# Remark on the core energy and its cut-off radius

The authors relax periodic cells of Stillinger–Weber silicon, each holding two opposite screw dislocations. From each cell's excess energy they subtract the elastic energy outside a radius $r_c$ around each line; half the remainder is the core energy. The elastic part needs a modulus $K=\sqrt{M_{xx}M_{yy}}$ and a stretch $s=(M_{yy}/M_{xx})^{1/4}$, where $M_{xx}$ and $M_{yy}$ are the two antiplane shear moduli. The manuscript concludes that the common crossing gives a core energy directly comparable with other calculations.

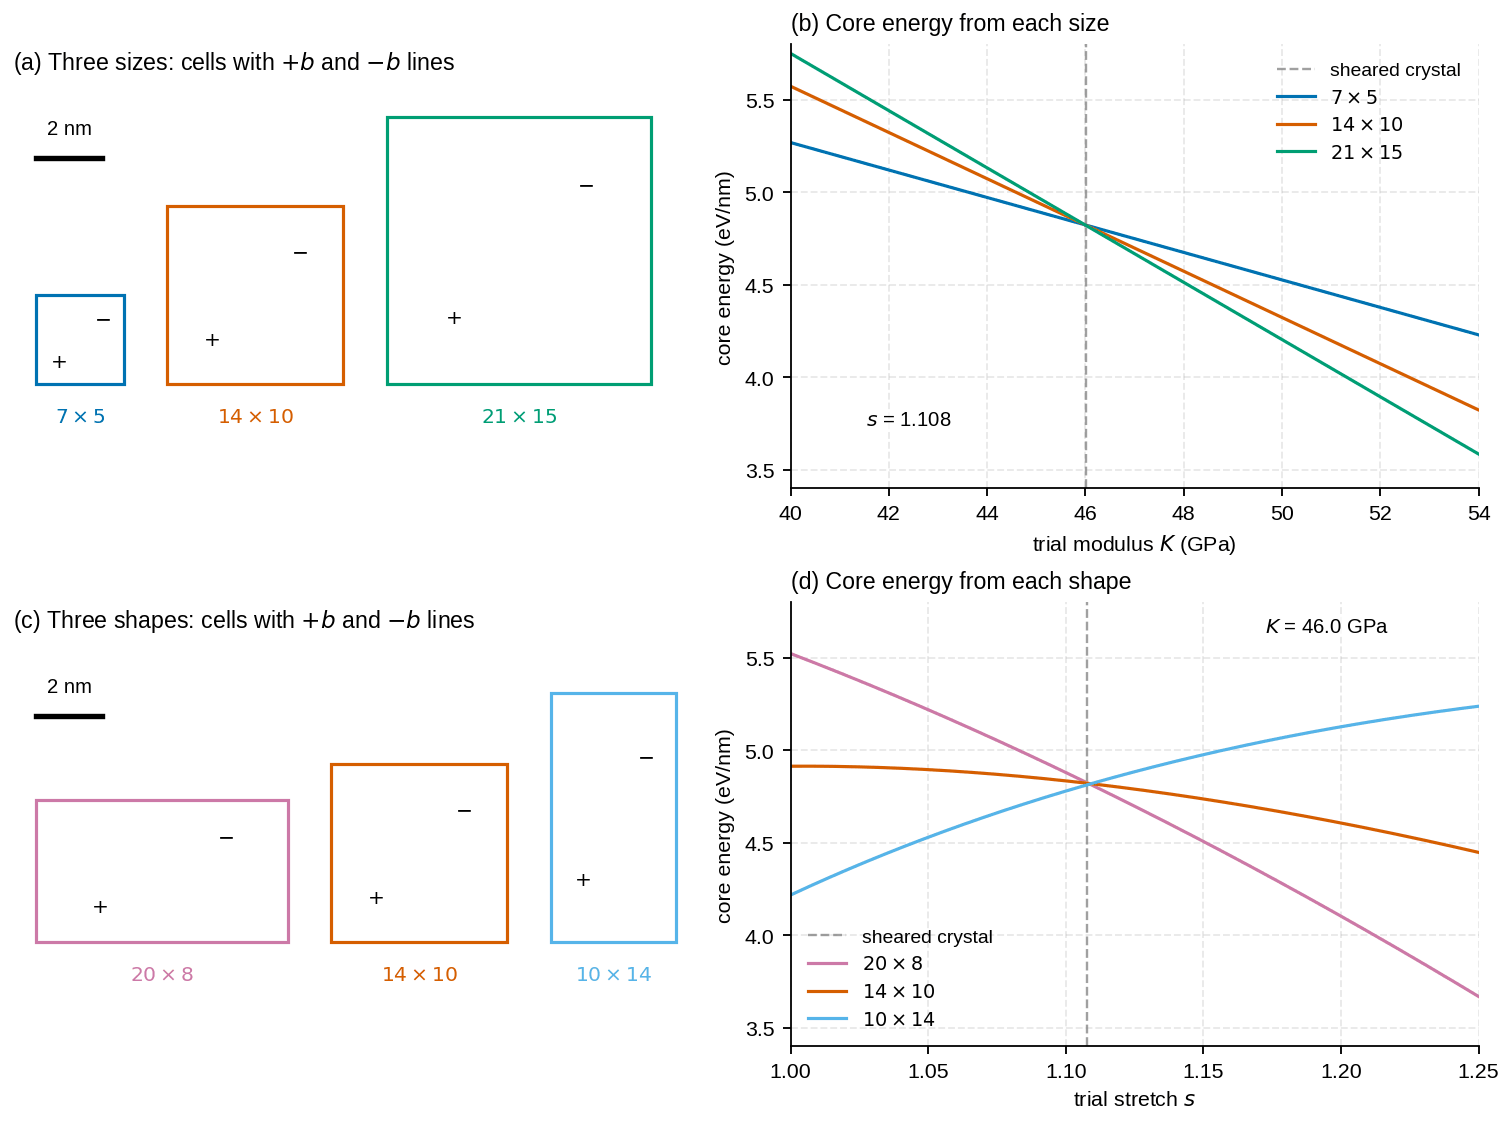

The crossings do support a different result. In (b) the cells share one shape, so a wrong $s$ would shift all three lines equally at each $K$, and they would still meet at the same $K$. With $K$ settled there, the meeting point in (d) gives $s$. Reading both positions, I obtain $M_{yy}=Ks^2\approx57$ GPa and $M_{xx}=K/s^2\approx37$ GPa. Shearing the perfect crystal gives 56.4 and 37.5 GPa. Dislocation energies and homogeneous strain thus yield the same stiffnesses.

The height of the crossings has no such independence. Halving $r_c$ assigns more energy to the elastic region and lowers every curve at the crossing by

$$\frac{Kb^2}{4\pi}\ln 2=3.37\times0.693\approx2.3\ \text{eV/nm},$$

where $b$ is the Burgers vector length. Compare this with the height in (b): nearly half the core energy would be gone, yet the curves would meet at the same $K$ and $s$. The quality of the crossing therefore cannot justify the choice of radius.

Before any comparison, the authors should state that $r_c=b=0.384$ nm, and that the excluded region is a circle only in the stretched plane; in the crystal it is an ellipse with semi-axes $r_c/s$ horizontally and $r_cs$ vertically. Published values must be converted to this same cut-off. The comparison must also name the potential and the core structure, since the lowest-energy core has not been established.